Dear Ingrid,

Take carbon monoxide as a cold process gas at 10 K, and change one condition at a time. Which way does its rotational heat capacity move, and by how much, if

1. the gas is cooled to 8 K,
2. carbon-12 is replaced by carbon-13,
3. oxygen-16 is replaced by oxygen-18,
4. the bond is made longer,
5. the pressure is doubled,
6. the gas is cooled to 1 K?

One expansion answers the first four. The fifth needs one of its premises, and the sixth needs the sum from which it comes.

## The model

The gas is ideal and in thermal equilibrium. Each molecule is a rigid rotor without electronic angular momentum, and it stays in its electronic and vibrational ground state. The two nuclei differ, so exchange symmetry excludes no rotational level. Nuclear-spin degeneracy is a constant factor and is left out.

The levels are

$$E_J=k_B\theta\,J(J+1),\qquad \theta=\frac{\hbar^2}{2\mu r^2k_B},\qquad J=0,1,2,\dots$$

with degeneracy $2J+1$. Here $\mu=m_Cm_O/(m_C+m_O)$ is the reduced mass and $r$ the bond length. $U$ and $C$ denote the molar rotational energy, counted from $J=0$, and the molar rotational heat capacity. $R$ is the gas constant.

The masses are 12 amu for carbon and 15.995 amu for oxygen. I use an assumed bond length of 1.1 Å, so the numbers below belong to this model and not to the measured molecule. They give $\theta$ = 2.92 K. With $y=\theta/T$, the starting point is $y$ = 0.292.

## The expansion

The partition function is

$$q=\sum_{J=0}^{\infty}(2J+1)e^{-yJ(J+1)}.$$

Since $J(J+1)=(J+\tfrac12)^2-\tfrac14$,

$$q=e^{y/4}\sum_{J=0}^{\infty}g(J+\tfrac12),\qquad g(x)=2x\,e^{-yx^2}.$$

The function is sampled at midpoints. Because $g$ and its derivatives vanish at infinity, the midpoint form of the Euler–Maclaurin formula reads

$$\sum_{J=0}^{\infty}g(J+\tfrac12)=\int_0^\infty g\,dx+\sum_{k=1}^{m}\left(1-2^{1-2k}\right)\frac{B_{2k}}{(2k)!}\,g^{(2k-1)}(0)+\rho_m,$$

where $B_{2k}$ are the Bernoulli numbers. The remainder $\rho_m$ is bounded by a constant, dependent on $m$, times $\int_0^\infty|g^{(2m)}|dx$.

The integral of $g$ is $1/y$. The power series of $g$ gives

$$g^{(2k-1)}(0)=2(-y)^{k-1}\frac{(2k-1)!}{(k-1)!}.$$

The sign of $B_{2k}$ is $(-1)^{k-1}$, so every correction is positive:

$$\sum_{J=0}^{\infty}g(J+\tfrac12)\sim\frac1y\left[1+\sum_{k\ge1}c_ky^k\right],\qquad c_k=\left(1-2^{1-2k}\right)\frac{|B_{2k}|}{k!}.$$

Multiplication by the power series of $e^{y/4}$ gives the Mulholland expansion,

$$q\sim\frac1y\left[1+\frac y3+\frac{y^2}{15}+\frac{4y^3}{315}+\frac{y^4}{315}+\dots\right].$$

**Why it is asymptotic.** The substitution $x=s/\sqrt y$ shows that $\int_0^\infty|g^{(2m)}|dx$ is proportional to $y^{m-1}$. Applied with one more term, the bound makes the error after the term $k=m$ of order $y^m$ as $y\to0$. At fixed $y$, however, the terms do not keep shrinking. With $|B_{2k}|=2(2k)!\,\zeta(2k)/(2\pi)^{2k}$, the ratio of successive terms approaches

$$\frac{c_{k+1}y}{c_k}\to\frac{(2k+1)\,y}{2\pi^2}$$

for large $k$, and this grows without limit. The series in $c_k$ therefore diverges for every $y>0$. So does the series for $q$, since multiplying a convergent one by the series of $e^{-y/4}$ would give a convergent series in $c_k$.

**Energy and heat capacity.** The logarithm is

$$\ln q\sim-\ln y+\frac y3+\frac{y^2}{90}+\frac{8y^3}{2835}+\frac{59y^4}{56700}+\dots$$

The remainder bound also holds uniformly for complex $y$ with $|\arg y|\le\pi/4$. By Cauchy's estimate the expansion may then be differentiated term by term on the positive axis. From $U=RT^2\,\partial\ln q/\partial T=-R\theta\,d\ln q/dy$,

$$\frac UR\sim T-\frac\theta3-\frac{\theta^2}{45T}-\frac{8\theta^3}{945T^2}-\frac{59\theta^4}{14175T^3}-\dots$$

and from $C=\partial U/\partial T$,

$$\frac CR\sim1+\frac{y^2}{45}+\frac{16y^3}{945}+\frac{59y^4}{4725}+\dots$$

The energy lies below $RT$ while the heat capacity lies above $R$. These statements agree: the energy deficit shrinks on heating, so $U$ climbs more steeply than $RT$. The constant part of the deficit, $R\theta/3$, drops out of $C$.

At 10 K the deficit $T-U/R$ is 0.996 K. The heat capacity exceeds $R$ by 0.241 % according to the terms shown.

## A rule for predicting the response

Let $X$ be the excess $C/R-1$, truncated after $y^4$:

$$X=\frac{y^2}{45}+\frac{16y^3}{945}+\frac{59y^4}{4725}.$$

Its logarithmic slope is

$$n=\frac{d\ln X}{d\ln y}=\frac{\dfrac{2}{45}+\dfrac{16y}{315}+\dfrac{236y^2}{4725}}{\dfrac1{45}+\dfrac{16y}{945}+\dfrac{59y^2}{4725}}.$$

This is a weighted mean of the exponents 2, 3 and 4, with positive weights. At the starting point $n$ = 2.25. Since $\theta\propto1/(\mu r^2)$, a small change obeys

$$d\left(\frac CR\right)=nX\,\frac{dy}{y}=-nX\left(\frac{dT}{T}+\frac{d\mu}{\mu}+2\frac{dr}{r}\right).$$

So heating, heavier nuclei and a longer bond all lower $C$ towards $R$. A given small relative change of bond length acts twice as strongly as the same relative change of temperature or reduced mass.

For a finite change, let $\lambda$ be the factor by which $y$ is multiplied. The rule is then

$$X_{\text{new}}\approx\lambda^nX_{\text{old}},$$

with $n$ taken at the starting point. As $y$ grows, the weights move towards the higher exponents, so $n$ grows too and $\ln X$ is a convex function of $\ln y$. Its tangent lies below the curve. The rule therefore underestimates the new truncated excess, whether $y$ rises or falls.

## The first four changes, by reasoning

**Cooling to 8 K.** The levels stay fixed and $k_BT$ falls, so $y$ rises by the factor 1.25. The heat capacity must rise. The exponent exceeds 2, so the excess grows by more than the square of this factor, 1.56. The rule gives a factor of 1.65.

The energy moves the other way. It falls with the temperature, and by slightly more than $R$ times the temperature drop, because $C>R$ along the way.

**Carbon-13.** The new carbon mass is 13.003 amu, with the bond length held fixed. The reduced mass rises, the level spacings shrink, and $C$ must fall. The factor for $y$ is 0.956, and the rule multiplies the excess by 0.904.

The energy at fixed temperature must rise, because the leading deficit $R\theta/3$ becomes smaller. The leading estimate of the rise in $U/R$ is one third of the drop in $\theta$, which is 0.0429 K.

**Oxygen-18.** The new oxygen mass is 17.999 amu, and the carbon is again carbon-12. The sign is the same as for carbon-13. To decide which substitution is stronger, write $M=m_C+m_O$ and add a mass $\Delta$ to one atom. The reduced mass then increases by

$$\delta_C=\frac{m_O^2\,\Delta}{M(M+\Delta)}\quad\text{(on carbon)},\qquad \delta_O=\frac{m_C^2\,\Delta}{M(M+\Delta)}\quad\text{(on oxygen)}.$$

For equal added mass, the lighter atom gives the larger effect. But oxygen-18 adds about two mass units and carbon-13 about one. Inserting the masses gives $\delta_O/\delta_C$ = 1.09, so oxygen-18 lowers $C$ more.

**A longer bond.** Replace the assumed bond length by a second assumed value, 1.15 Å. The moment of inertia grows as $r^2$, so $y$ is multiplied by 0.915. The heat capacity must fall, and the rule multiplies its excess by 0.819. This change also shows how the result depends on the bond length that I assumed.

## The first four changes, by calculation

The table lists the change in $C/R$, in percent, relative to the starting point. "Rule" means $\lambda^n$, and "series" means the expansion through $y^4$. "Direct sum" means

$$\frac CR=y^2\frac{d^2\ln q}{dy^2},$$

with $q$ summed from $J=0$ to $J$ = 30.

| Change | New $y$ | Rule | Series | Direct sum |
|---|---:|---:|---:|---:|
| Cooling to 8 K | 0.365 | 0.157 | 0.160 | 0.167 |
| Carbon-13 | 0.279 | −0.0233 | −0.0232 | −0.0238 |
| Oxygen-18 | 0.278 | −0.0252 | −0.0251 | −0.0258 |
| Longer bond | 0.267 | −0.0438 | −0.0436 | −0.0447 |

All four signs are as predicted, and oxygen-18 has the larger effect of the two isotopes. In each row the series agrees with the direct sum to within six percent of the change.

The energy responses follow from the expansion of $U$. On cooling to 8 K, $U/R$ falls by 2.006 K, of which 0.00623 K is the growth of the deficit. With carbon-13 at the original temperature, $U/R$ rises by 0.0449 K. This is larger than the leading estimate, because the higher terms of the deficit shrink as well.

Temperature and mass can also be played against each other. In this model $C/R$ depends on $y$ alone, with or without the expansion. The carbon-13 gas therefore has the heat capacity of the original gas at 10 K when its own temperature is

$$T'=T\,\frac{\theta_{13}}{\theta_{12}},$$

where the subscripts name the carbon isotope. This is 9.56 K. Cooling raises $y$ by just the factor by which the substitution lowered it.

## Doubling the pressure

**Reasoning.** At fixed temperature, a higher pressure packs the ideal gas more densely. It changes neither the rotor levels nor their populations.

**Calculation.** Neither $\theta$ nor $T$ changes, so $\lambda=1$. The changes in $C$ and in $U$ are zero. This result uses the ideal-gas premise and needs no expansion.

## Cooling to 1 K

**Reasoning.** The rule that cooling raises $C$ came from an expansion for small $y$. Now $y$ = 2.92, and the three corrections to $C/R$ are 0.190, 0.423 and 0.912. They grow from one order to the next, so the truncated series cannot be trusted even for the sign.

The levels decide instead. The first excited level lies $2k_B\theta$ above the ground level, which is 5.85 times $k_BT$. Few molecules can leave the ground level, and a small temperature rise adds little energy. The heat capacity should fall below $R$.

**Calculation.** For large $y$, keep the two lowest levels:

$$q\approx1+3e^{-2y},\qquad \ln q\approx3e^{-2y},\qquad \frac CR\approx12\,y^2e^{-2y}.$$

This gives $C/R$ = 0.296, and the direct sum gives 0.291. The change from the starting point is −71.1 % of $R$, with a minus sign. The truncated series would have given $C/R$ = 2.53, a change of the wrong sign.

Between the two cooling experiments the response must therefore pass through zero. Setting the direct sum equal to its value at 10 K gives such a crossing at $y$ = 1.64, or $T$ = 1.78 K. The model gas has the same rotational heat capacity at this temperature as at 10 K. At 8 K it has more, and at 1 K less.

The rotational heat capacity $C/R$ is plotted here against $y=\theta/T$, with vertical lines marking 10 K and 1 K for the original isotopes and a bond length of 1.1 Å. The direct sum first rises with the series, then turns over and falls through its 10 K value at $y$ = 1.64, while the truncated series keeps climbing. Towards large $y$ the direct sum merges with the formula for the two lowest levels.

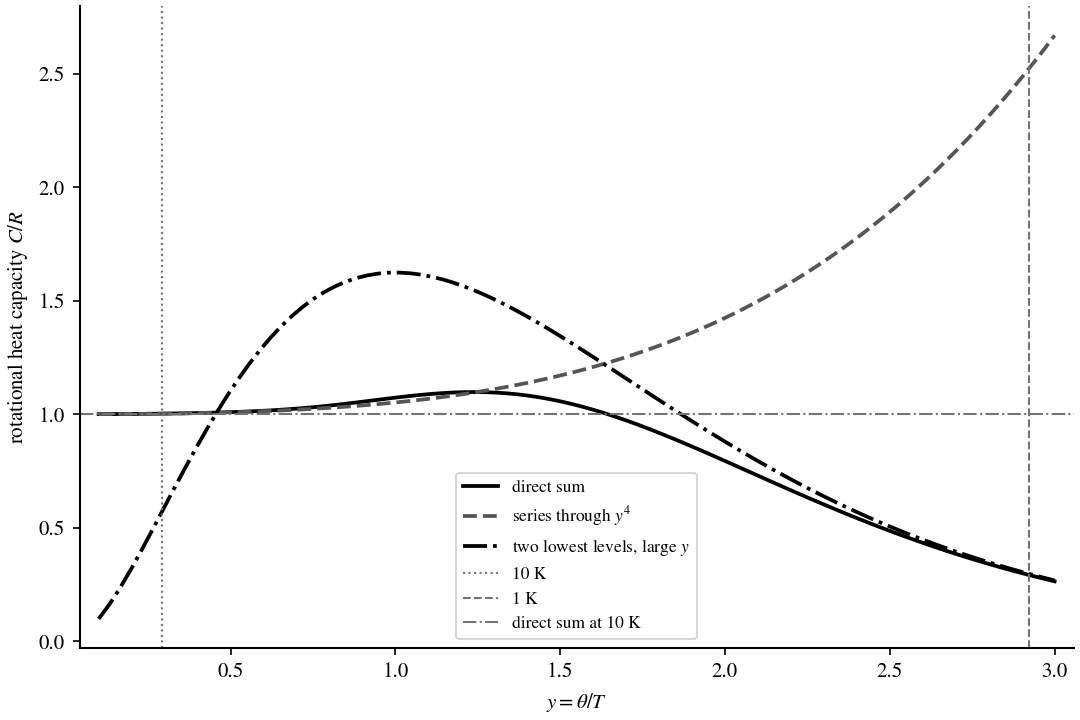

Yours,

Henrik